# Second-order orbital energy in $T=U-1$: solution key

## Conventions and statement

The orbitals $r,s,t,u,k,l,m,n$ are real, orthonormal and finite in number. The Hamiltonian is spin-free, with integrals $h_{rs}$ and $(rs|tu)$ (charge-cloud notation). The configuration coefficients are real and held fixed. Rotated orbitals are

$$|\tilde k\rangle=\sum_r|r\rangle U_{rk},\qquad U=e^{R},\quad R^T=-R,\quad T=U-1 .$$

The spin-summed densities are

$$D_{kl}=\sum_\sigma\langle a^\dagger_{k\sigma}a_{l\sigma}\rangle,\qquad \rho_{klmn}=\sum_{\sigma\tau}\langle a^\dagger_{k\sigma}a^\dagger_{m\tau}a_{n\tau}a_{l\sigma}\rangle ,$$

and $\Gamma_{klmn}$ is $\rho_{klmn}$ averaged over the exchanges $k\leftrightarrow l$ and $m\leftrightarrow n$. Then $\Gamma$ has the same eight permutation symmetries as $(kl|mn)$, and $E_0=\sum h_{kl}D_{kl}+\tfrac12\sum(kl|mn)\Gamma_{klmn}$.

**To show.** Keeping the terms of the energy through second order in $T$ gives

$$E^{(2)}(T)=E_0+2\sum_{rk}T_{rk}A_{rk}+\sum_{rskl}T_{rk}\,G^{kl}_{rs}\,T_{sl},$$

$$A_{rk}=\sum_l h_{rl}D_{kl}+\sum_{lmn}(rl|mn)\Gamma_{klmn},$$

$$G^{kl}_{rs}=h_{rs}D_{kl}+\sum_{mn}\left[(rs|mn)\Gamma_{klmn}+2(rm|sn)\Gamma_{kmln}\right].$$

This function has four properties:

1. It contains the full one-electron energy.
2. It agrees with $E$ through second order in $R$.
3. It is bounded over all orthogonal $U$. If $R=\sum_m\varphi_mJ_m$, where the $J_m$ generate rotations in fixed, mutually orthogonal planes, it has period $2\pi$ in each $\varphi_m$.
4. It is stationary under orthogonal variations of $U$ if and only if
$$U^TB-B^TU=0,\qquad B_{rk}=A_{rk}+\sum_{sl}G^{kl}_{rs}T_{sl}.$$

## Derivation 1: Taylor expansion in matrix space

**Energy as a polynomial.** Inserting the rotated orbitals into the integrals gives

$$E(U)=\sum h_{rs}U_{rk}U_{sl}D_{kl}+\tfrac12\sum(rs|tu)\,U_{rk}U_{sl}U_{tm}U_{un}\Gamma_{klmn}.$$

This polynomial is defined for every square matrix $U$, so its elements can first be varied independently.

**First derivative.** By permutation symmetry, the two factors $U$ in the first term contribute equally, and so do the four in the second. Hence

$$\tfrac12\frac{\partial E}{\partial U_{rk}}=\sum_{sl}h_{rs}U_{sl}D_{kl}+\sum(rs|tu)\,U_{sl}U_{tm}U_{un}\Gamma_{klmn}.$$

At $U=1$ this is $A_{rk}$.

**Second derivative.** Differentiate once more with respect to $U_{sl}$ and set $U=1$. The one-electron term gives $h_{rs}D_{kl}$. In the two-electron term, the factor sharing a charge cloud with $r$ gives $\sum_{mn}(rs|mn)\Gamma_{klmn}$. The two factors in the other charge cloud each give $\sum_{mn}(rm|sn)\Gamma_{kmln}$. The sum is $G^{kl}_{rs}$, so

$$\left.\frac{\partial E}{\partial U_{rk}}\right|_{1}=2A_{rk},\qquad \left.\frac{\partial^2E}{\partial U_{rk}\,\partial U_{sl}}\right|_{1}=2G^{kl}_{rs}.$$

Taylor's formula about $U=1$, cut after second order, is $E^{(2)}(T)$.

**Properties 1 and 2.** The one-electron energy is quadratic in $U$, so its expansion ends at second order and nothing is lost. The omitted two-electron terms are cubic and quartic in $T$. Since $T=R+\tfrac12R^2+\dots$, they are of third order or higher in $R$.

**Property 3.** The columns of an orthogonal $U$ have unit length, so $|U_{rk}|\le1$ and $|T_{rk}|\le2$. Therefore

$$|E^{(2)}|\le|E_0|+4\sum_{rk}|A_{rk}|+4\sum_{rskl}|G^{kl}_{rs}| .$$

In each fixed plane, $U$ acts as a $2\times2$ rotation with elements $\cos\varphi_m$ and $\pm\sin\varphi_m$. Raising $\varphi_m$ by $2\pi$ restores $U$, hence $T$ and $E^{(2)}$.

**Property 4.** Because $G^{kl}_{rs}=G^{lk}_{sr}$, the differential is $dE^{(2)}=2\sum_{rk}B_{rk}\,dU_{rk}$. Orthogonality requires $U^TdU$ to be antisymmetric, so $dU=U\Delta$ with $\Delta^T=-\Delta$. Then

$$dE^{(2)}=2\,\mathrm{tr}(B^TU\Delta)=\mathrm{tr}\left[(B^TU-U^TB)\Delta\right].$$

The bracket is itself antisymmetric. Choosing $\Delta$ as its transpose makes the trace the sum of its squared elements. The differential therefore vanishes for every allowed $\Delta$ exactly when $U^TB-B^TU=0$.

## Derivation 2: commutators sorted by orbital labels

**Rotated state.** Let $\hat R=\sum_{pq\sigma}R_{pq}a^\dagger_{p\sigma}a_{q\sigma}$. The state $e^{\hat R}|\Psi\rangle$ has the rotated orbitals in place of the old ones, and

$$E=\langle\Psi|e^{-\hat R}\hat He^{\hat R}|\Psi\rangle=\sum_{M=0}^{\infty}\frac1{M!}\langle[\dots[[\hat H,\hat R],\hat R],\dots,\hat R]\rangle .$$

**Action on one label.** The anticommutation rules and $R^T=-R$ give

$$[a^\dagger_{p\sigma},\hat R]=-\sum_rR_{rp}a^\dagger_{r\sigma},\qquad[a_{p\sigma},\hat R]=-\sum_rR_{rp}a_{r\sigma}.$$

A commutator obeys the product rule. After renaming the summed labels, $[\hat H,\hat R]$ is an operator of the same form as $\hat H$, whose integrals are acted on by $\sum_\nu\mathcal R_\nu$. Here $\mathcal R_\nu$ acts on label $\nu$ alone:

$$(\mathcal R_\nu X)_{\dots p\dots}=\sum_rX_{\dots r\dots}R_{rp}.$$

There are two labels for $h$ and four for $(\cdot\cdot|\cdot\cdot)$.

**Resummation.** Operators $\mathcal R_\nu$ on different labels commute. The series converges absolutely for finite matrices, so its terms may be regrouped:

$$\exp\Big(\sum_\nu\mathcal R_\nu\Big)=\prod_\nu e^{\mathcal R_\nu}=\prod_\nu(1+\mathcal T_\nu).$$

Since $\mathcal R_\nu^M$ acts with the matrix $R^M$, $\mathcal T_\nu$ acts with $e^R-1=T$. The order in $T$ is thus the number of different labels acted on, however many commutators contribute.

**Selecting at most two labels.** The sum over all choices of a given number of labels keeps the permutation symmetry of the integrals. In that sum $\rho$ may therefore be replaced by $\Gamma$.

| Labels acted on | One-electron part | Two-electron part |
|---|---|---|
| one | $2\sum T_{rk}h_{rl}D_{kl}$ | $\tfrac12\cdot4\sum T_{rk}(rl\vert mn)\Gamma_{klmn}$ |
| two, same charge cloud | $\sum T_{rk}T_{sl}h_{rs}D_{kl}$ | $\tfrac12\cdot2\sum T_{rk}T_{sl}(rs\vert mn)\Gamma_{klmn}$ |
| two, different charge clouds | none | $\tfrac12\cdot4\sum T_{rk}T_{sl}(rm\vert sn)\Gamma_{kmln}$ |

The first row is $2\sum T_{rk}A_{rk}$. The other two rows add to $\sum T_{rk}G^{kl}_{rs}T_{sl}$. With $E_0$, this is $E^{(2)}(T)$.

**Properties 1 and 2.** The array $h$ has two labels, so no one-electron term is discarded. A discarded term acts on three or four labels and contains at least one factor $R$ for each. It is of third order or higher in $R$.

**Property 3.** A real antisymmetric matrix has the normal form $R=\sum_m\varphi_mJ_m$, with $J_m^3=-J_m$ and $J_mJ_{m'}=0$ for $m\ne m'$. Summing the exponential series gives

$$T=\sum_m\left[\sin\varphi_m\,J_m+(1-\cos\varphi_m)J_m^2\right].$$

With the planes fixed, $E^{(2)}$ is a trigonometric polynomial with period $2\pi$ in each angle. The eigenvalues of $T^TT=2-U-U^T$ are $2-2\cos\varphi_m$, or zero outside the planes. They do not exceed 4, so $T$ is bounded for every choice of planes, and so is its quadratic function $E^{(2)}$.

**Property 4.** Impose $U^TU=1$ with a symmetric multiplier matrix $\epsilon$:

$$\Lambda=E^{(2)}(U-1)-\mathrm{tr}\left[\epsilon(U^TU-1)\right].$$

The constraints are independent: for any symmetric $S$, the variation $dU=\tfrac12US$ gives $d(U^TU)=S$. The multiplier theorem therefore applies. Setting $\partial\Lambda/\partial U=2B-2U\epsilon$ to zero gives $U^TB=\epsilon$. Since $\epsilon$ is symmetric, $U^TB=B^TU$. Conversely, if $U^TB$ is symmetric, taking it as $\epsilon$ satisfies the multiplier equation.

## Application: an inactive–active swap

**Model.** Consider a model defect in a gate oxide with an inactive orbital $i$ and active orbitals $a,b$. The fixed state is

$$\Psi=c_a|i^2a^2\rangle+c_b|i^2b^2\rangle,\quad p=c_a^2,\quad q=c_b^2=1-p,\quad\chi=c_ac_b=-\sqrt{pq}.$$

All parameters are assumed:

| Parameter | Assumed value |
|---|---|
| $p$ | 0.1 |
| $h_{ii}=h_i$ | −12 eV |
| $h_{aa}=h_a$ | −2 eV |
| $h_{ia}=v$ | −1 eV |
| $(ii\vert ii)=w_i$ | 2 eV |
| $(aa\vert aa)=w_a$ | 1.5 eV |
| $(aa\vert bb)=g_d$ | 1 eV |
| $(ab\vert ab)=g_x$ | 0.25 eV |

The integrals $h_{bb}$ and $(bb|bb)$ add the constant $q[2h_{bb}+(bb|bb)]$, which is subtracted from all energies. Integrals not related to these by symmetry are set to zero.

**Densities.** The nonzero elements, up to permutation symmetry, are $D_{ii}=2$, $D_{aa}=2p$, $D_{bb}=2q$ and

$$\Gamma_{iiii}=2,\ \Gamma_{aaaa}=2p,\ \Gamma_{bbbb}=2q,\ \Gamma_{iiaa}=4p,\ \Gamma_{iaia}=-p,\ \Gamma_{iibb}=4q,\ \Gamma_{ibib}=-q,\ \Gamma_{abab}=\chi .$$

**Rotation.** Write $C=\cos\theta$ and $S=\sin\theta$, with $U_{ii}=U_{aa}=C$, $U_{ai}=S$, $U_{ia}=-S$. The one-electron energy, common to $E$ and $E^{(2)}$, is

$$E_1=2p(h_i+h_a)+2q(h_iC^2+h_aS^2+2vSC).$$

Before truncation, the two-electron energy is

$$w_i(U_{ii}^4+pU_{ia}^4+2pU_{ii}^2U_{ia}^2)+w_a(U_{ai}^4+pU_{aa}^4+2pU_{ai}^2U_{aa}^2)+q(4g_d-2g_x)U_{ai}^2+2\chi g_xU_{aa}^2 .$$

Inserting the rotation gives the full energy

$$E=E_1+p(w_i+w_a)+q(w_iC^4+w_aS^4)+q(4g_d-2g_x)S^2+2\chi g_xC^2 .$$

For $E^{(2)}$, the diagonal fourth powers become $1+4(C-1)+6(C-1)^2=6C^2-8C+3$. The off-diagonal fourth powers drop out, and the mixed products become $S^2$:

$$E^{(2)}=E_1+(w_i+pw_a)(6C^2-8C+3)+2p(w_i+w_a)S^2+q(4g_d-2g_x)S^2+2\chi g_xC^2 .$$

For comparison, expanding $E$ through second order in $\theta$ itself gives

$$E_R=E(0)+4qv\theta+\left[2q(h_a-h_i)-2qw_i+q(4g_d-2g_x)-2\chi g_x\right]\theta^2 .$$

**Values at the swap.** The swap angle is 90°, or $\theta=\pi/2$. One full turn later, $\theta=5\pi/2$.

| $\theta$ | $E_1$ / eV | $E$ / eV | $E^{(2)}$ / eV | $E_R$ / eV |
|---|---|---|---|---|
| $0$ | −24.4 | −22.4 | −22.4 | −22.4 |
| $\pi/2$ | −6.40 | −1.55 | 3.90 | 15.6 |
| $5\pi/2$ | −6.40 | −1.55 | 3.90 | 1040 |

The function $E^{(2)}$ repeats after the full turn, whereas $E_R$ does not. At the swap,

$$E^{(2)}-E=(3+p)w_i+(5p-1)w_a,$$

which is 5.45 eV here. This difference comes from the two-electron energy alone. With the assumed parameters, $E^{(2)}$ is closer to $E$ at the swap than $E_R$ is.

The rotation angle $\theta$ is varied from 0 to the swap at 90° in the plot of $E$, $E^{(2)}$ and $E_R$, with $p=$ 0.1 and all integrals fixed at their assumed values. The three curves run close together at small angles and separate towards the swap, where $E_R$ rises well above the other two.

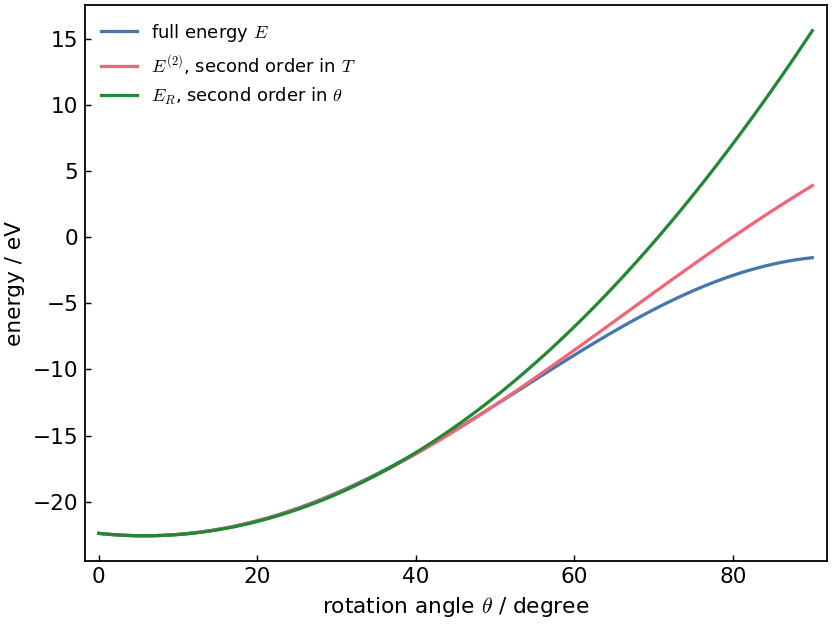

**Stationary point.** The elements of $B$ needed for this rotation are

$$\begin{aligned}
B_{ii}&=2h_iC+2vS+w_i(6C-4),\\
B_{ai}&=2vC+\left[2h_a+2pw_a+q(4g_d-2g_x)\right]S,\\
B_{ia}&=2pvC-2p(h_i+w_i)S,\\
B_{aa}&=2ph_aC-2pvS+pw_a(6C-4)+2\chi g_xC .
\end{aligned}$$

The $ia$ element of $U^TB-B^TU=0$ reads

$$C(B_{ia}-B_{ai})+S(B_{ii}+B_{aa})=0 .$$

It has a root at $\theta=$ 5.73°, which is a minimum of $E^{(2)}$ along this rotation. The full energy $E$ has its corresponding stationary point at 5.73°.

## What each route assumes

**Both routes** use real orthonormal orbitals in a finite basis, a Hamiltonian with one- and two-electron terms, and fixed configuration coefficients.

**Derivation 1** needs a polynomial energy and arrays $D$ and $\Gamma$ with the stated permutation symmetries. It does not require these arrays to come from an electronic state. The expansion in $T$ holds for any square $U$. Orthogonality enters in the bound and the stationarity condition, and $U=e^R$ enters in the comparison of orders and in the periodicity.

**Derivation 2** needs an electronic state, the anticommutation rules and a real antisymmetric $R$ from the outset. Its regrouping rests on absolute convergence of the exponential series, and its bound on the normal form of $R$. Its stationarity condition rests on the independence of the constraints $U^TU=1$.